\section*{Parabolic liquidus at a congruently melting line compound}

\subsection*{1. Premises and conventions}

Components A and B; $x$ is the mole fraction of B. Pressure is fixed. All molar quantities refer to one mole of \emph{atoms}. A prime denotes $\partial/\partial x$ at constant $T$.

\begin{itemize}
\item The solid is a line compound $\mathrm{A}_{1-x_c}\mathrm{B}_{x_c}$ with $0<x_c<1$. Its composition is fixed, so its Gibbs energy $G_s(T)$ depends on temperature alone.
\item The liquid is a single phase with a smooth Gibbs energy $G_l(x,T)$, and $G_l''>0$ for $0<x<1$ at the temperatures considered.
\item No other phase takes part.
\item The compound melts congruently at $T_m$: there, solid and liquid of the same composition $x_c$ have equal Gibbs energies,
\begin{equation}
G_l(x_c,T_m)=G_s(T_m).
\label{eq:cong}
\end{equation}
\item The entropy of melting per mole of atoms is positive:
\begin{equation}
\Delta S = S_l(x_c,T_m)-S_s(T_m)>0 .
\label{eq:dS}
\end{equation}
\end{itemize}

The offset from the compound is $u=x-x_c$. The liquidus depression is $\theta=T_m-T$.

\textbf{Claim.} As $u\to0$,
\begin{equation}
T_m-T=\frac{G_l''(x_c,T_m)}{2\,\Delta S}\,(x-x_c)^2+O(u^3).
\label{eq:claim}
\end{equation}

\subsection*{2. Chemical potentials in the liquid}

Let the liquid hold $n_A$ and $n_B$ moles, with $n=n_A+n_B$ and $x=n_B/n$. Its total Gibbs energy is $nG_l(x,T)$. The composition responds to added atoms as
\begin{equation}
\frac{\partial x}{\partial n_A}=-\frac{x}{n},\qquad
\frac{\partial x}{\partial n_B}=\frac{1-x}{n}.
\end{equation}
The product rule then gives
\begin{equation}
\mu_A=G_l-xG_l',\qquad \mu_B=G_l+(1-x)G_l'.
\label{eq:mu}
\end{equation}

\subsection*{3. Equilibrium condition}

Move $\delta$ moles of atoms from the liquid into the compound. The liquid loses $(1-x_c)\delta$ of A and $x_c\delta$ of B. The total Gibbs energy changes by $-\mathcal A\,\delta$, where
\begin{equation}
\mathcal A(x,T)=(1-x_c)\mu_A+x_c\mu_B-G_s .
\end{equation}
Insert \eqref{eq:mu}. The factor multiplying $G_l'$ is $-(1-x_c)x+x_c(1-x)=x_c-x$, so
\begin{equation}
\mathcal A(x,T)=G_l(x,T)+(x_c-x)\,G_l'(x,T)-G_s(T).
\label{eq:aff}
\end{equation}
Coexistence requires $\mathcal A=0$. Geometrically, the tangent to $G_l$ at the liquid composition $x$ passes through the point $(x_c,G_s)$.

\subsection*{4. The condition defines a curve, and the curve is the liquidus}

\textbf{Existence.} By \eqref{eq:cong}, $\mathcal A(x_c,T_m)=0$. Since $\partial G/\partial T=-S$,
\begin{equation}
\frac{\partial\mathcal A}{\partial T}
=-\left[S_l+(x_c-x)S_l'-S_s\right],
\end{equation}
which equals $-\Delta S\neq0$ at $(x_c,T_m)$. The implicit function theorem gives a smooth curve $T(x)$ through this point on which $\mathcal A=0$.

\textbf{Sides of the curve.} By continuity $\partial\mathcal A/\partial T<0$ near $(x_c,T_m)$. Hence $\mathcal A<0$ just above the curve and $\mathcal A>0$ just below it.

\textbf{Finite transfers.} Let the overall composition be $X$ and let a fraction $f$ of the atoms be in the compound. Mass balance, $X=fx_c+(1-f)x$, gives
\begin{equation}
x-x_c=\frac{X-x_c}{1-f}.
\label{eq:lever}
\end{equation}
Growth of the compound drives the liquid away from $x_c$. Differentiating \eqref{eq:aff},
\begin{equation}
\frac{\partial\mathcal A}{\partial x}=(x_c-x)\,G_l'' ,
\label{eq:dAdx}
\end{equation}
so $\mathcal A$ falls as $x$ moves away from $x_c$ on either side. Two consequences:
\begin{itemize}
\item Above the curve $\mathcal A$ starts negative and stays negative during growth. Forming any amount of compound raises the Gibbs energy, and the liquid is stable.
\item Below the curve $\mathcal A$ starts positive. Compound forms and lowers the Gibbs energy.
\end{itemize}
The curve $T(x)$ is therefore the liquidus. For $X=x_c$, \eqref{eq:lever} keeps the liquid at $x_c$ throughout, so this melt can freeze completely at the single temperature $T_m$.

\subsection*{5. Separating temperature and composition}

Integrate \eqref{eq:dAdx} from $x_c$ to $x$ at constant $T$:
\begin{equation}
\mathcal A(x,T)=G_l(x_c,T)-G_s(T)-\int_{x_c}^{x}(y-x_c)\,G_l''(y,T)\,dy .
\label{eq:split}
\end{equation}
The first two terms form the driving force for freezing without change of composition. It vanishes at $T_m$, and its temperature derivative is $-[S_l(x_c,T)-S_s(T)]$. Therefore
\begin{equation}
G_l(x_c,T)-G_s(T)=\int_T^{T_m}\left[S_l(x_c,\tau)-S_s(\tau)\right]d\tau .
\label{eq:drive}
\end{equation}
Setting $\mathcal A=0$ gives the liquidus in integral form:
\begin{equation}
\int_T^{T_m}\left[S_l(x_c,\tau)-S_s(\tau)\right]d\tau
=\int_{x_c}^{x}(y-x_c)\,G_l''(y,T)\,dy .
\label{eq:integral}
\end{equation}
Left: free energy gained by undercooling. Right: free energy spent because the liquid is off the compound's composition.

\subsection*{6. Expansion to the parabola}

\textbf{Left side.} The integrand equals $\Delta S$ at $T_m$ and is smooth, so the integral is $\Delta S\,\theta+O(\theta^2)$.

\textbf{Right side.} Put $v=y-x_c$ and expand the integrand about $x_c$:
\begin{equation}
\int_0^u v\left[G_l''+G_l'''v+O(v^2)\right]dv
=\tfrac12G_l''u^2+\tfrac13G_l'''u^3+O(u^4),
\end{equation}
with derivatives taken at $(x_c,T)$.

\textbf{Orders.} The right side is $O(u^2)$. Since $\theta\to0$ as $u\to0$ and $\Delta S\neq0$, it follows that $\theta=O(u^2)$. The left remainder $O(\theta^2)$ is thus $O(u^4)$. Replacing $T$ by $T_m$ in $G_l''$ changes the right side by $O(u^2\theta)=O(u^4)$. Hence
\begin{equation}
T_m-T=\frac{G_l''}{2\Delta S}\,u^2+\frac{G_l'''}{3\Delta S}\,u^3+O(u^4),
\label{eq:cubic}
\end{equation}
with both derivatives at $(x_c,T_m)$. The leading term proves \eqref{eq:claim}.

\textbf{Reading the result.}
\begin{itemize}
\item There is no linear term: the liquidus has zero slope at $x_c$. With $G_l''>0$ and $\Delta S>0$ the point is a maximum.
\item The second derivative of the liquidus is
\begin{equation}
\left.\frac{d^2T}{dx^2}\right|_{x_c}=-\frac{G_l''(x_c,T_m)}{\Delta S}.
\label{eq:curv}
\end{equation}
\item $G_l''$ is the stability function of the melt. The curvature fixes its ratio to $\Delta S$; finding $G_l''$ itself requires $\Delta S$ as a separate datum.
\item To leading order, the liquid compositions that coexist with the compound at depression $\theta$ lie $2\sqrt{2\Delta S\,\theta/G_l''}$ apart. A larger stability function brings them closer together.
\end{itemize}

\textbf{Basis of the entropy.} $G_l''$ and $\Delta S$ must refer to the same amount of matter. If a formula unit has $\nu$ atoms, the entropy of melting per mole of formula units is $\nu\Delta S$ and must be divided by $\nu$ before use in \eqref{eq:claim}. For an AB$_2$ compound $\nu=3$; omitting the division makes the calculated depression three times too small.

\subsection*{7. Regular liquid}

Add the premise
\begin{equation}
G_l=(1-x)g_A+xg_B+RT\left[x\ln x+(1-x)\ln(1-x)\right]+\Omega x(1-x),
\label{eq:reg}
\end{equation}
where $g_A(T)$ and $g_B(T)$ belong to the pure liquids and $\Omega$ is constant. Negative $\Omega$ means that mixing the liquids releases heat. The pure-liquid terms are linear in $x$ and vanish on double differentiation:
\begin{equation}
G_l''=\frac{RT}{x(1-x)}-2\Omega,\qquad
G_l'''=RT\left[\frac{1}{(1-x)^2}-\frac{1}{x^2}\right].
\label{eq:regder}
\end{equation}
Since $x(1-x)\le\tfrac14$, the premise $G_l''>0$ for all $x$ amounts to $\Omega<2RT$. Equation \eqref{eq:claim} becomes
\begin{equation}
T_m-T\simeq\frac{(x-x_c)^2}{2\Delta S}
\left[\frac{RT_m}{x_c(1-x_c)}-2\Omega\right].
\label{eq:regpar}
\end{equation}

\textbf{Thermodynamic factor.} Divide the stability function by its value in an ideal liquid ($\Omega=0$):
\begin{equation}
\phi=\frac{x_c(1-x_c)}{RT_m}\,G_l''=1-\frac{2\Omega x_c(1-x_c)}{RT_m}.
\label{eq:phi}
\end{equation}
At fixed $T_m$, $x_c$ and $\Delta S$, the liquidus is $\phi$ times as strongly curved as over an ideal liquid. Negative $\Omega$ sharpens the maximum; positive $\Omega$ flattens it. The flattening is bounded: $\Omega<2RT_m$ implies $\phi>1-4x_c(1-x_c)=(1-2x_c)^2$.

\subsection*{8. Closed-form liquidus as a check}

Add one more premise: the compound and the liquid at $x_c$ have equal heat capacities. Then $S_l(x_c,T)-S_s(T)=\Delta S$ at every temperature considered, and \eqref{eq:drive} equals $\Delta S(T_m-T)$.

From \eqref{eq:mu} and \eqref{eq:reg},
\begin{equation}
\mu_A=g_A+RT\ln(1-x)+\Omega x^2,\qquad
\mu_B=g_B+RT\ln x+\Omega(1-x)^2 .
\end{equation}
Form $(1-x_c)\mu_A+x_c\mu_B$ at $x$ and subtract its value at $x_c$. The pure-liquid terms cancel. The terms in $\Omega$ combine to
\begin{equation}
(1-x_c)x^2+x_c(1-x)^2-x_c(1-x_c)=(x-x_c)^2 .
\end{equation}
The logarithms combine to $-RT\,K(x)$, with
\begin{equation}
K(x)=(1-x_c)\ln\frac{1-x_c}{1-x}+x_c\ln\frac{x_c}{x}.
\end{equation}
The condition $\mathcal A=0$ now reads
\begin{equation}
\Delta S\,(T_m-T)-RT\,K(x)+\Omega(x-x_c)^2=0 .
\end{equation}
It is linear in $T$:
\begin{equation}
T(x)=\frac{\Delta S\,T_m+\Omega(x-x_c)^2}{\Delta S+R\,K(x)} .
\label{eq:closed}
\end{equation}
The denominator is positive, because $K(x_c)=K'(x_c)=0$ and $K''=(1-x_c)/(1-x)^2+x_c/x^2>0$ give $K\ge0$.

Near $x_c$, $K\simeq u^2/[2x_c(1-x_c)]$. Expanding \eqref{eq:closed} to order $u^2$,
\begin{equation}
T\simeq T_m+\frac{\Omega u^2}{\Delta S}-\frac{RT_m}{\Delta S}\,\frac{u^2}{2x_c(1-x_c)},
\end{equation}
which is \eqref{eq:regpar}.

\subsection*{9. From liquidus temperatures to the stability function}

Let $\theta_+$ and $\theta_-$ be the depressions at $x_c+u$ and $x_c-u$. In their sum the cubic term of \eqref{eq:cubic} cancels:
\begin{equation}
G_l''(x_c,T_m)=\frac{\Delta S\,(\theta_++\theta_-)}{u^2}+O(u^2).
\label{eq:invert}
\end{equation}
Their difference isolates the asymmetry:
\begin{equation}
\frac{\theta_+-\theta_-}{2}=\frac{G_l'''}{3\Delta S}\,u^3+O(u^5).
\label{eq:asym}
\end{equation}
The next term is of fifth order because a difference of values at $\pm u$ contains odd powers alone. For a regular liquid with $x_c>\tfrac12$, \eqref{eq:regder} gives $G_l'''>0$: sufficiently near $x_c$, the B-rich branch is the steeper one.

\subsection*{10. Numerical illustration: a model metal disilicide}

Take a model line compound MSi$_2$, with M a metal and $x$ the mole fraction of silicon, so $x_c=2/3$. It obeys all premises of Sections 1, 7 and 8. Assumed parameters:
\begin{itemize}
\item congruent melting point $T_m=1800$~K;
\item entropy of melting $\Delta S=25$~J/(mol\,K) per mole of atoms, which is $75.0$~J/(mol\,K) per mole of formula units;
\item interaction parameter $\Omega=-40$~kJ/mol.
\end{itemize}

\textbf{Stability function.} The ideal part is $RT_m/[x_c(1-x_c)]=67.3$~kJ/mol, and $-2\Omega$ adds $80.0$~kJ/mol:
\begin{equation}
G_l''(x_c,T_m)=147.3\ \mathrm{kJ/mol},\qquad \phi=2.19.
\end{equation}

\textbf{Parabola.} The coefficient is $G_l''/(2\Delta S)=2947$~K. At $|u|=0.05$ the depression is
\begin{equation}
\theta=7.37\ \mathrm{K}.
\end{equation}
An ideal liquid with the same $T_m$ and $\Delta S$ would give $3.37$~K.

\textbf{Check against \eqref{eq:closed}.} On the silicon-rich side, $x=0.717$, the closed form gives $\theta_+=7.55$~K. On the metal-rich side, $x=0.617$, it gives $\theta_-=7.21$~K. The parabola lies between them. Half their difference is $0.17$~K; the cubic term predicts $0.17$~K.

The closed-form liquidus \eqref{eq:closed} is compared with the parabola \eqref{eq:regpar}, both for $\Omega=-40$~kJ/mol, and with the closed form for an ideal liquid, as functions of $u$ at fixed $x_c=2/3$, $T_m=1800$~K and $\Delta S=25$~J/(mol\,K). The parabola merges with the closed form near the maximum; farther out, the closed form drops below it on the silicon-rich side and stays above it on the metal-rich side. The ideal liquid gives a flatter maximum.

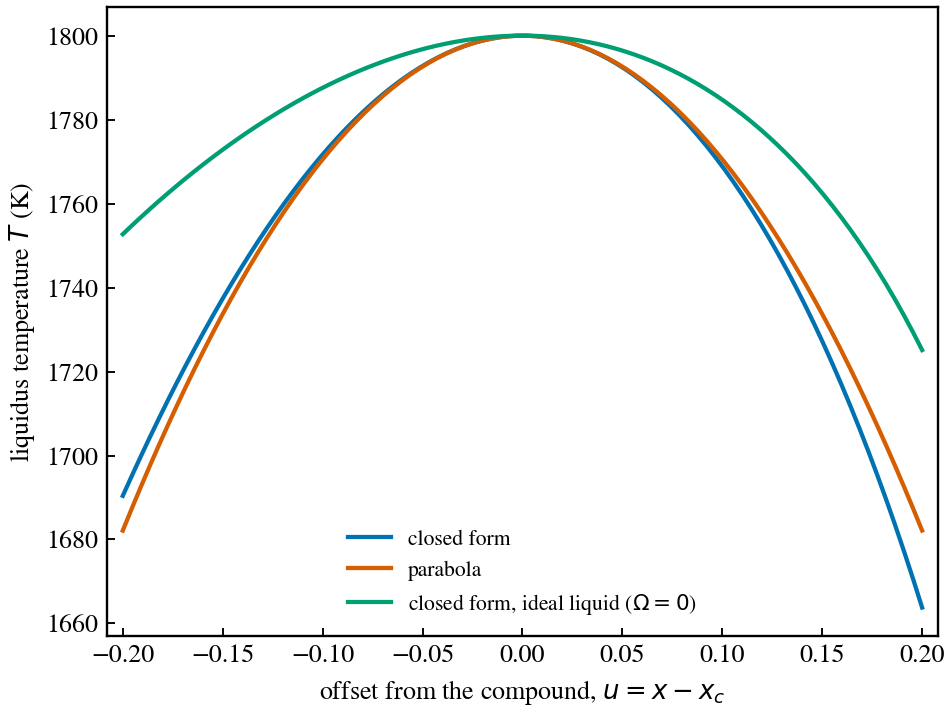

\textbf{Inversion.} Inserting $\theta_+$ and $\theta_-$ in \eqref{eq:invert} returns $G_l''=147.6$~kJ/mol. Equation \eqref{eq:regder} then yields $\Omega=-40.1$~kJ/mol. Both agree with the model's values to within one percent, so here the two liquidus temperatures and $\Delta S$ recover the stability function of the model melt.